RADIAL PENETRATION INTO A SLOT FED FROM A CENTRAL HOLE

**1. Result**

A slot of height H opens from a cylindrical hole of radius a. A self-limiting precursor coats both faces outward from the hole. In the diffusion limit, the dose that brings the coating front to radius R is

Φ_D = F t = (3/8)(K/H²) [R² ln(R/a) − (R² − a²)/2].   (1)

F is the rate at which molecules strike unit area in the hole, t the exposure time, and K the number of molecules that saturates unit area of one face. Adding the flow resistance of the slot mouth gives

Φ = Φ_D + Φ_M,  Φ_M = K(R² − a²)/(aH).   (2)

Premises:

- The faces are flat and parallel, the hole is isolated, and H stays constant during the exposure.
- Molecules collide with walls alone and leave them diffusely. Their density n is uniform across H. The Knudsen model sets the diffusivity to D = d v̄/3, with hydraulic diameter d = 2H and mean speed v̄.
- Adsorption is irreversible and the front is sharp: n = 0 at R, and the coated faces behind it are inert.
- The gas in the hole is Maxwellian with constant density n₀, so F = n₀v̄/4.
- Gas stored in the slot is neglected against gas adsorbed.
- For (1), n(a) = n₀. For (2), the net flux through the mouth is F − n(a)v̄/4.

**2. Dimensional analysis**

The seven quantities F, t, K, H, a, R and v̄ involve three dimensions: length, time and number of molecules. They form four independent groups:

Ft/K,  H/a,  ρ = R/a,  ε = 2FH/(Kv̄).

The density in the slot is at most n₀, so the ratio of stored to adsorbed molecules is at most (1/2)n₀H/K = ε. Neglecting storage is the limit ε → 0, which removes v̄. With

τ = 8H²Φ/(3Ka²),  β = 8H/(3a),  g(ρ) = ρ² ln ρ − (ρ² − 1)/2,

law (2) becomes

τ = g(ρ) + β(ρ² − 1),   (3)

and law (1) is its case β = 0. At fixed geometry the dose is proportional to K, and the time is proportional to K/F.

**3. Regimes and leading corrections**

Write x = R − a for the depth.

*Short depth, x ≪ a.*

Φ_D = (3/8)(Kx²/H²) [1 + x/(3a) − x²/(12a²) + …].   (4)

The leading term is the straight-slot law. With L = H√[(8/3)Φ/K], the depth that this law assigns to a dose Φ, inversion of (1) gives

x = L − L²/(6a) + L³/(9a²) − ….   (5)

*Long depth, R ≫ a.*

Φ_D = (3/8)(KR²/H²) [ln(R/a) − 1/2 + a²/(2R²)].   (6)

*Slot height, at fixed a and R.* Define

H× = (3a/8) g(ρ)/(ρ² − 1).   (7)

Then Φ = Φ_D(1 + H/H×) = Φ_M(1 + H×/H). For H ≪ H× the dose scales as H⁻², with relative correction H/H×. For H ≫ H× it scales as H⁻¹, with relative correction H×/H.

*Hole radius.* For a → ∞ at fixed x,

Φ = K[2x/H + 3x²/(8H²)] + (K/a)[x²/H + x³/(8H²)] + ….

For a → 0 at fixed R, Φ_M tends to KR²/(aH) while Φ_D grows logarithmically, so the mouth term dominates.

*Dose, at fixed H and a.* For τ → 0 with β > 0,

x/a = τ/(2β) − (1 + β)τ²/(8β³) + …,   (8)

whose leading term is x = (1/2)HΦ/K. For every τ ≥ 0,

ρ = exp{[1 − 2β + W(z)]/2},  z = (2τ + 2β − 1) exp(2β − 1),   (9)

where W is the principal Lambert function, W e^W = z. For τ → ∞,

ρ² = (2τ + 2β − 1)/[ln z − ln ln z + o(1)],   (10)

so ρ² approaches 2τ/ln τ in ratio.

**4. Crossovers**

*Straight to radial.* The leading short form (ρ − 1)² and the long form ρ²(ln ρ − 1/2) intersect once for ρ > 1, at ρ = 2.24. There g exceeds both by 1/2, so each form underestimates the diffusion dose by 24.5 %. A second marker is the ratio of radial to straight-slot diffusion dose at equal depth,

G = g(ρ)/(ρ − 1)².   (11)

It rises steadily from 1 and reaches 2 at ρ = 7.19.

*Mouth to diffusion.* The two terms of (2) are equal where

ρ² ln ρ/(ρ² − 1) = β + 1/2.   (12)

There is one such radius for each β > 0. Its limits are

β → 0: x = (16H/3)[1 + 8H/(9a) + …];
β → ∞: ln ρ = (β + 1/2)[1 − exp(−2β − 1) + …].

**5. Numbers for a word-line cavity**

The cavity has H = 25 nm and a = 50 nm, which gives β = 1.33. The target radius is R = 500 nm. The model precursor has an assumed saturation density K = 4 nm⁻², an assumed molecular mass of 100 amu and an assumed partial pressure of 10 Pa at an assumed temperature of 600 K. The doses and times below belong to this model.

The impingement rate is F = p/√(2πmk_BT) = 1.08 × 10⁵ nm⁻² s⁻¹, where p is the pressure, m the molecular mass and T the temperature. The storage ratio is ε = 3.77 × 10⁻⁶.

Doses in nm⁻²:

R = 60 nm: Φ_D = 0.255; Φ = 3.78; G = 1.06
R = 100 nm: Φ_D = 7.64; Φ = 31.6; G = 1.27
R = 250 nm: Φ_D = 169; Φ = 361; G = 1.76
R = 500 nm: Φ_D = 1080; Φ = 1880; G = 2.23
R = 1000 nm: Φ_D = 5990; Φ = 9180; G = 2.77

At the target, (1) requires 10.1 ms and (2) requires 17.4 ms. The mouth accounts for 42.2 % of the total dose.

The diffusion term Φ_D starts far below the mouth term Φ_M and overtakes it at R = 297 nm, marked by the vertical line. Both terms and their sum Φ from (2) are plotted against the front radius R, with H = 25 nm, a = 50 nm and K = 4 nm⁻² held fixed.

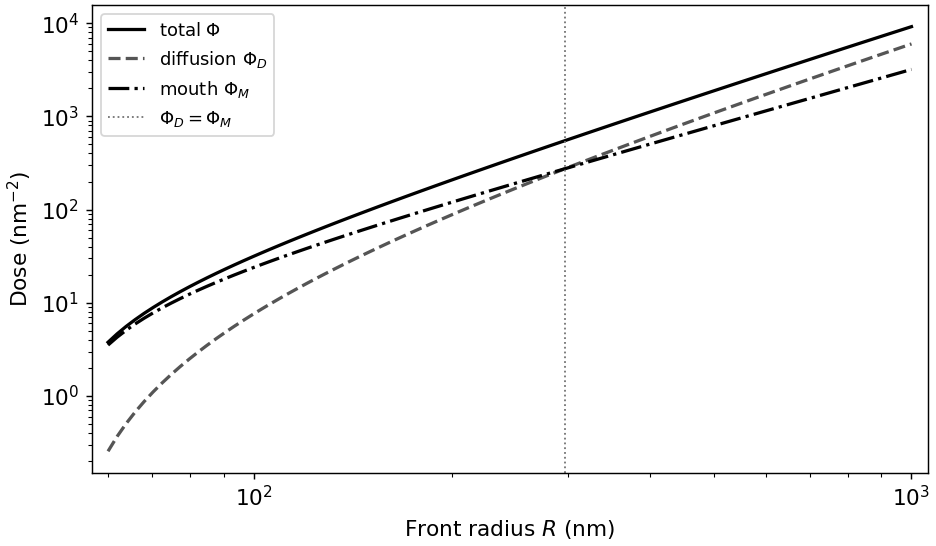

The crossovers fall as follows:

- The short and long forms of the diffusion dose intersect at R = 112 nm, and G = 2 at R = 359 nm.
- The mouth and diffusion terms are equal at R = 297 nm. The target lies beyond this radius, so its diffusion term is the larger.
- For the target radius, H× = 34.2 nm. The local exponent d ln Φ/d ln H is −1.58, between the limits −2 and −1.
- With R and H fixed at their stated values, the two terms are also equal at a = 27.8 nm and at a = 357 nm. The actual hole radius lies between these values.

The effect of radial spreading also appears at fixed dose. A diffusion dose that coats a straight slot to a depth of 450 nm brings the radial front, by (9) with β = 0, to a depth of 317 nm.

**6. Proofs**

*Diffusion law.* Between a and R no molecules are adsorbed, so the flow Q = −2πrHD dn/dr is independent of r. With n(a) = n₀ and n(R) = 0, integration gives

Q = 2πHDn₀/ln(R/a).

Advancing the front by dR uses 4πKR dR molecules, because there are two faces. Hence

HDn₀ dt = 2KR ln(R/a) dR.

The Knudsen model gives D = 2Hv̄/3, and n₀ = 4F/v̄, so HDn₀ = 8H²F/3. Since

∫ₐᴿ 2r ln(r/a) dr = R² ln(R/a) − (R² − a²)/2,

integration from the start at R = a yields (1).

*Mouth term.* Now n(a) is unknown. Equating the diffusive flux at a to the net flux through the mouth gives

Dn(a)/(a ln ρ) = F − n(a)v̄/4.

With Dn₀/(aF) = β, the solution is n(a)/n₀ = ln ρ/(β + ln ρ). The flow is therefore

Q = 2πaHF β/(β + ln ρ).

As R → a, Q tends to 2πaHF, the full arrival rate at the mouth. The front balance becomes

F dt = [2/(aH)] KR [1 + ln(R/a)/β] dR.

The first term integrates to Φ_M. The second gives Φ_D, because 1/(aHβ) = 3/(8H²).

*Expansions.* Put ρ = 1 + s, where s = x/a. Expanding the logarithm gives

g = s² + s³/3 − s⁴/12 + …,

which is (4). Setting s = u + c₂u² + c₃u³ with u = L/a and requiring g = u² gives 2c₂ + 1/3 = 0, hence c₂ = −1/6. At the next order, 2c₃ + 1/36 − 1/6 − 1/12 = 0, hence c₃ = 1/9. This is (5). Equation (6) is a rearrangement of (1).

With the mouth included, τ = 2βs + (1 + β)s² + …, and inversion gives (8). The large-a form of Φ follows from (4) and Φ_M = K(2x/H + x²/(aH)).

*Closed inverse.* With y = ρ², (3) reads

y(ln y − 1 + 2β) = 2τ + 2β − 1.

Setting w = ln y − 1 + 2β turns this into we^w = z, which is (9). At τ = 0 the principal branch gives w = 2β − 1 and ρ = 1, as required. Since ln z = w + ln w for w > 0,

w = ln z − ln ln z + ln(1 + (ln w)/w).

The last term vanishes as w → ∞. Together with y = (2τ + 2β − 1)/w this proves (10).

*Single crossovers.* The difference ρ²(ln ρ − 1/2) − (ρ − 1)² equals −1/2 at ρ = 1 and grows without bound. Its derivative 2[ρ ln ρ − (ρ − 1)] is positive for ρ > 1, so there is one intersection.

For G, substitute r = 1 + sv in g = ∫₁^ρ 2r ln r dr:

G = ∫₀¹ 2v h(sv) dv,  h(q) = (1 + q) ln(1 + q)/q.

Since h′(q) = [q − ln(1 + q)]/q² > 0 and h(0) = 1, G rises from 1. By (6) it grows without bound, so it takes the value 2 once.

Equality of the terms in (3) gives (12). With y = ρ², its left side is y ln y/[2(y − 1)], whose derivative is (y − 1 − ln y)/[2(y − 1)²] > 0. It rises from 1/2 without bound, so (12) has one root for each β > 0.

For small s, g/(ρ² − 1) = s/2 − s²/12 + …, and setting this equal to β gives s = 2β(1 + β/3 + …). For large β, (12) reads ln ρ = (β + 1/2)(1 − ρ⁻²), and inserting the leading value ln ρ = β + 1/2 on the right gives the stated correction.

*Height exponent.* Since Φ_D scales as H⁻² and Φ_M as H⁻¹,

d ln Φ/d ln H = −(2Φ_D + Φ_M)/(Φ_D + Φ_M),

which lies between −2 and −1.